Weakest-link area scaling of Weibull oxide lifetimes

1. Definitions and result

A device on this page is a gate oxide of area A, held at constant voltage and temperature from time t = 0 until it breaks down. A is the area of the stressed oxide, summed over all parts of the gate. We compare two devices, labelled 1 and 2, with the same oxide thickness and the same stress but different areas A₁ and A₂. The lifetime T of a device is a random variable, described by any of four functions:

   F(t) = probability that T ≤ t   (failed fraction)
   S(t) = 1 − F(t)   (survival probability)
   H(t) = −ln S(t)   (cumulative hazard)
   W(t) = ln H(t) = ln(−ln(1 − F(t)))   (Weibull ordinate)

Logarithms are natural, and W is used at times where 0 < F < 1. The Weibull plot shows W against ln t, with t expressed in a fixed unit. A lifetime is Weibull distributed, with slope b > 0 and characteristic life η > 0, if

   H(t) = (t/η)^b,   that is,   W = b ln t − b ln η.   (1)

Its plot is a straight line of slope b that crosses W = 0 at t = η. At that time the failed fraction is 1 − 1/e = 0.632.

The result has two parts. Suppose that the parts of the oxide are statistically alike, that they fail independently, and that the first local failure kills the device. Then at equal times

   W₂(t) − W₁(t) = ln(A₂/A₁).   (2)

If in addition the lifetime of device 1 is Weibull distributed, so is that of device 2, with

   b₂ = b₁ = b,   η₂ = η₁ (A₁/A₂)^(1/b).   (3)

For A₂ > A₁ the line of device 2 lies above that of device 1, and its characteristic life is shorter. Route 1 obtains this by multiplying the survival probabilities of a finite set of cells. Route 2 obtains it by solving rate equations for the number of breakdown paths in a continuous film. Neither route uses a result of the other.

2. Route 1: multiplying the survival probabilities of cells

The premises are the following.

C1. The oxide is divided into cells of equal area a. A device has a whole number N = A/a of them.

C2. Cell i has a failure time θᵢ, the time at which it would break down if the stress were kept on. Every cell has the same survival function s(t), the probability that θᵢ > t, whatever its position and whatever the size of the device.

C3. The times θᵢ of different cells are mutually independent.

C4. The device fails when its first cell fails, so T is the smallest of the θᵢ.

C5. The lifetime of device 1 follows (1), with parameters b and η₁.

Step 1: survival of the device. By C4 the event T > t is the event that all N cells have θᵢ > t. By C3 the probability of this joint event is the product of the N separate probabilities, and by C2 the factors are equal. Therefore

   S(t) = s(t)^N = s(t)^(A/a).   (4)

Step 2: the vertical shift. Write h(t) = −ln s(t) for the cumulative hazard of one cell. Taking the negative logarithm of (4) turns the product into a sum of N equal terms:

   H(t) = (A/a) h(t).   (5)

A second logarithm separates area from time:

   W(t) = ln(A/a) + ln h(t).

The last term is the same for both devices. It cancels in the difference, as does the cell area, and leaves W₂ − W₁ = ln(A₂/a) − ln(A₁/a) = ln(A₂/A₁). This is (2). No form of s(t) has been used, so a curved Weibull plot is shifted upward as a rigid curve, just as a straight one is.

The same relation reads H₂ = (A₂/A₁) H₁. Inserting H = −ln(1 − F) and exponentiating gives the rule for converting failed fractions at equal times:

   F₂(t) = 1 − [1 − F₁(t)]^(A₂/A₁).   (6)

Step 3: the Weibull parameters. Now use C5, which says H₁ = (t/η₁)^b. Then

   H₂(t) = (A₂/A₁)(t/η₁)^b = [ t / (η₁ (A₁/A₂)^(1/b)) ]^b.

The second form follows by moving the area ratio inside the power. It has the shape of (1), so device 2 is Weibull distributed. A straight line fixes its slope and its zero crossing uniquely, so we can read off b₂ = b and η₂ = η₁ (A₁/A₂)^(1/b). This is (3).

Step 4: other measures of lifetime. Let t_F be the time at which the failed fraction reaches a chosen value F. Solving (1) for the time gives

   t_F = η [−ln(1 − F)]^(1/b).   (7)

The bracket contains no area, so every t_F scales by the same factor as η. On the plot, the vertical shift ln(A₂/A₁) is thus equivalent to a horizontal shift of −(1/b) ln(A₂/A₁). The mean lifetime is the integral of S(t) from 0 to ∞. With the substitution x = (t/η)^b it becomes

   ⟨T⟩ = (η/b) ∫₀^∞ x^(1/b − 1) e^(−x) dx = η Γ(1 + 1/b),

where Γ is the gamma function. The mean therefore scales by that factor too.

3. Route 2: rate equations for the number of breakdown paths

Here the area is a continuous variable, and no lifetime distribution is assumed for any device. We follow the number K(t) of conducting paths that have been completed across the oxide, with K(0) = 0. The premises are the following.

P1. In a short interval dt, an area element dA completes a path with probability j(t) dA dt to first order, whatever has happened before anywhere in the film. The probability of two or more completions in the device during dt vanishes faster than dt.

P2. The rate per unit area j(t) is the same function at every position and in both devices.

P3. The device fails when the first path is completed. The count K is continued beyond that moment as though the stress were kept on.

P4. The film holds σ candidate paths per unit area. Each is a column of n sites across the thickness and is complete when all n sites are defective. All sites start intact, and each intact site turns defective independently at the rate du/dt, where u = (t/τ)^m is a dimensionless dose. The time τ and the exponent m > 0 are constants at the given stress.

P5. Defects are dilute, in this sense: in the rate equations for partly filled columns, the loss of columns to the next stage of filling is dropped.

Step 1: the master equation. Let pₖ(t) be the probability that K(t) = k. Adding the contributions of all area elements, P1 and P2 give the probability A j(t) dt for one new path in the device during dt. There are k paths at t + dt if there were k at t and none was added, or if there were k − 1 and one was added. To first order in dt,

   pₖ(t + dt) = pₖ(t) [1 − A j dt] + pₖ₋₁(t) A j dt.

Subtracting pₖ(t), dividing by dt and letting dt → 0 gives

   dpₖ/dt = A j(t) (pₖ₋₁ − pₖ),   (8)

with p₋₁ = 0. At t = 0, p₀ = 1 and all other pₖ vanish.

Step 2: solving it. Define the generating function G(z, t) = Σₖ pₖ(t) z^k for |z| ≤ 1. Multiply (8) by z^k and sum over k. The sum over pₖ₋₁ gives zG, so

   ∂G/∂t = A j(t) (z − 1) G,   G(z, 0) = 1.

At fixed z this is a linear equation of first order in t. With Λ(t) = ∫₀^t j(t′) dt′ its solution is G = exp[A Λ(t) (z − 1)]. Expanding in powers of z gives the Poisson distribution

   pₖ = μ^k e^(−μ)/k!,   μ = A Λ(t).   (9)

The mean of K is ∂G/∂z at z = 1, which equals μ. So Λ is the mean number of completed paths per unit area.

Step 3: from the count to the lifetime. By P3 the device is alive at time t when K(t) = 0. Hence S = p₀ = e^(−μ), and

   H(t) = A Λ(t).   (10)

The cumulative hazard is the mean number of completed paths in the device. Since Λ is common to both devices, H₂/H₁ = A₂/A₁, and the logarithm of this ratio is (2).

Step 4: the growth of Λ. Let ρᵢ be the mean number per unit area of columns with i defective sites, for i = 0, …, n. A column with i defects has n − i intact sites, so by P4 it gains its next defect at the rate n − i per unit dose. The balance of gain and loss is

   dρᵢ/du = (n − i + 1) ρᵢ₋₁ − (n − i) ρᵢ,   (11)

with ρ₋₁ = 0. At u = 0, ρ₀ = σ and the other ρᵢ vanish. P5 removes the last term of (11). Then ρ₀ stays equal to σ, and successive integrations give ρ₁ = nσu, ρ₂ = n(n − 1)σu²/2, and in general

   ρᵢ = σ C(n, i) u^i,

where C(n, i) is the binomial coefficient. The general form follows by induction: integrating (n − i + 1) σ C(n, i − 1) u^(i − 1) from zero dose produces the coefficient C(n, i − 1)(n − i + 1)/i, which is C(n, i). The completed paths are the columns with i = n, so

   Λ(t) = ρₙ = σ u^n = σ (t/τ)^(nm).   (12)

Step 5: the Weibull parameters. Inserting (12) in (10) gives H = σA (t/τ)^(nm). This has the form (1), with

   b = nm,   η = τ (σA)^(−1/b).   (13)

The slope is set by the number of sites in a path and by the time exponent of defect generation, and it contains no area. In the ratio η₂/η₁ both τ and σ cancel, which leaves (A₁/A₂)^(1/b). This is (3). By (10), η is the time at which the device holds one completed path on average. A larger device reaches that mean count at a smaller dose.

4. Numbers for a power MOSFET gate

Take a model of a power MOSFET gate with 7 nm of thermal SiO₂. We assume n = 6 sites per column, each then 1.17 nm high, an exponent m = 1, a column density σ = 1 nm⁻², and τ = 50000 s at the chosen stress. These give b = 6.0. The numbers below belong to this model and are not measured properties of SiO₂.

Device 1 is a test capacitor with A₁ = 0.01 mm². Device 2 is the full gate, with A₂ = 10 mm². The area ratio is 1000, so by (2) the plot of the full gate lies higher by 6.91. By (3) its lifetimes are those of the capacitor multiplied by 0.316. Equation (13) gives η₁ = 1077 s and η₂ = 341 s, and the mean lifetime of the full gate is 316 s. At three sample times:

   t = 100 s:   W₁ = -14.26,   W₂ = -7.35,   F₁ = 6.40 × 10⁻⁷,   F₂ = 6.40 × 10⁻⁴
   t = 200 s:   W₁ = -10.10,   W₂ = -3.20,   F₁ = 4.10 × 10⁻⁵,   F₂ = 0.0401
   t = 400 s:   W₁ = -5.94,   W₂ = 0.96,   F₁ = 0.00262,   F₂ = 0.927

For a target failed fraction of 10⁻⁶ among the full gates, (7) gives t_F = 34.1 s at the same stress. By (6), the failed fraction of the capacitors at that time is 1.00 × 10⁻⁹.

The time under stress runs along the logarithmic axis of the Weibull plot, drawn for A₁ = 0.01 mm² and A₂ = 10 mm² at the same thickness and stress. Both lines have the slope b = 6.0 against ln t, and that of the full gate lies higher by 6.91 at every time. Read horizontally, the same gap is the factor 0.316 in lifetime: the full gate reaches the target failed fraction at 34.1 s, the capacitor only at 108 s.

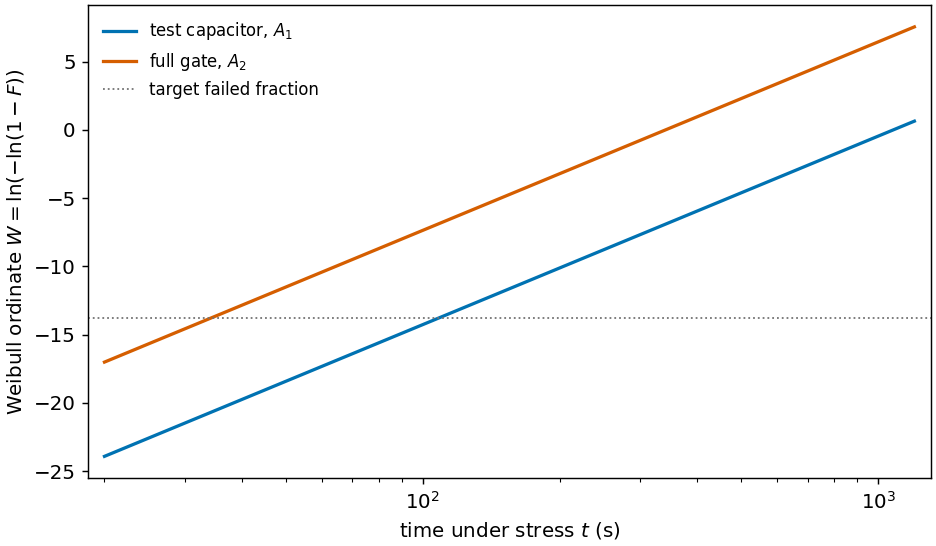

The projection depends on the slope that is used. With η₁ held fixed, assumed slopes of 5 and 7 in (3) give η₂ = 271 s and 402 s. For A₂ > A₁ the factor (A₁/A₂)^(1/b) rises with b, so an overestimated slope overestimates the life of the larger device.

5. What each route assumes

(a) The premises side by side

Both routes assume uniformity, independence and failure at the first event, each in its own form.

Uniformity. Route 1 gives every cell the same survival function (C2). Route 2 gives every area element the same rate (P2). In both, this function must be the same in the two devices, which is why thickness and stress are held equal.

Independence. Route 1 requires the joint survival probability of the cells to factorise (C3). Route 2 requires the completion rate to be unaffected by the history of the film (P1).

First failure. Route 1 takes the smallest cell lifetime (C4). Route 2 identifies survival with a count of zero (P3).

These premises, with the division into cells in route 1, are enough for (2). The routes differ in how they reach the Weibull form needed for (3).

Route 1 takes that form as an input (C5). It needs no mechanism of breakdown and predicts neither b nor η₁. Because s(t) is unrestricted up to step 2, defects within one cell may be correlated in any way. By (5), C5 is equivalent to a power law for the hazard of a single cell, h = (a/A₁)(t/η₁)^b. The areas must be whole multiples of a.

Route 2 derives the Weibull form and both of its parameters, for any area. For this it needs a fixed number of sites per path, a dose that is a power of time (P4), and dilute defects (P5). It also treats completed paths as point events that leave the supply of candidates unchanged (P1).

(b) The size of the dilute approximation

We can measure what P1 and P5 change by treating the columns of P4 as the independent cells of route 1, with a = 1/σ and N = σA. A site is still intact at dose u with probability e^(−u), so a column is complete with probability q = (1 − e^(−u))^n. Equation (5) with s = 1 − q gives the cumulative hazard of this finite set of columns:

   H_col = −N ln(1 − q).   (14)

Route 2 gives H = N u^n instead. For 0 < u < 1, three inequalities connect the two. The exponential series gives u(1 − u/2) ≤ 1 − e^(−u) ≤ u. Bernoulli's inequality gives (1 − u/2)^n ≥ 1 − nu/2. Comparing power series term by term gives q ≤ −ln(1 − q) ≤ q/(1 − q). Chaining the lower bounds, and then the upper bounds, yields

   1 − nu/2 ≤ H_col/H ≤ 1/(1 − u^n).   (15)

At a fixed value of H the dose is u = (H/N)^(1/n). It tends to zero as N grows, so both bounds tend to 1, and the finite set of columns approaches the Weibull law of route 2.

In the example, the capacitor has N = 1.00 × 10¹⁰ and reaches t = η₁ at u = 0.0215. There the lower bound is 0.935 and the ratio H_col/H is 0.938. The full gate has N = 1.00 × 10¹³, and at t = η₂ the lower bound is 0.9796 and the ratio is 0.9798.

Define the characteristic life of the finite set by H_col = 1. Solving (14) for q, then for u and t, gives

   η_col = τ { −ln[1 − (1 − e^(−1/N))^(1/n)] }^(1/m).   (16)

For our two areas, the ratio of these lives is 0.3139, against 0.3162 from (3), so the ratio for the finite set is lower by 0.74 percent. The vertical shift (2) is unchanged, because (14) is proportional to N. The finite set of columns thus satisfies C1 to C4 and obeys (2) without satisfying C5.

(c) The role of independence

Give each device one random factor Y, common to its whole area, which multiplies the rate j(t). Let Y have the assumed probability density e^(−y) for y ≥ 0, whose mean is 1. All area elements are still alike, but they now share a cause of failure. For Y = y the survival probability is e^(−yμ), with μ = AΛ as before. Averaging over devices gives

   S = ∫₀^∞ e^(−y) e^(−yμ) dy = 1/(1 + μ),   H = ln(1 + μ).

The function ln(1 + μ) is strictly concave and vanishes at μ = 0, so H/μ falls as μ grows. For A₂ > A₁ it follows that H₂/H₁ < A₂/A₁, and the vertical shift is smaller than (2). With our two areas, at the time when μ = 1 for the capacitor, the shift is 2.30 instead of 6.91. Uniformity and failure at the first event therefore do not give (2) without independence.

(d) The role of the first failure

Keep the other premises of route 2, but let the device survive one path and fail at the second. From (9),

   S = p₀ + p₁ = (1 + μ) e^(−μ),   H = μ − ln(1 + μ).

For μ < 1 the logarithmic series gives H = μ²/2 − μ³/3 + …. Since μ = σA (t/τ)^b, the slope of the plot tends to 2b at early times, and the vertical shift tends to 2 ln(A₂/A₁). Equation (2) therefore needs the first-failure premise too.

In this case and in that of part (c), S depends on area and time through the single combination A t^b. Every t_F then still scales as A^(−1/b), with b = nm, although neither plot is a straight line. A rigid horizontal shift between two areas thus does not by itself establish independence or failure at the first event.

(e) The role of uniformity

Let τ depend on the position r in the film, while n, m and σ stay constant. In (8) the total rate A j becomes the integral of the local rate over the area. The solution proceeds as before, and with a reference time τ₀ it gives

   H = σ A_eff (t/τ₀)^b,   A_eff = ∫ [τ₀/τ(r)]^b dA.   (17)

The lifetime is still Weibull distributed with slope b. Equations (2) and (3) hold with A_eff in place of A, provided the same τ₀ is used for both devices. They hold with the geometric areas if both devices have the same ratio A_eff/A.

Suppose that the capacitor is uniform with τ = τ₀, while an assumed fraction 0.01 of the full gate has τ shorter by an assumed factor of 2. By (17) the full gate then has A_eff/A = 1.63. Its characteristic life is 314 s, compared with the 341 s obtained from the geometric areas.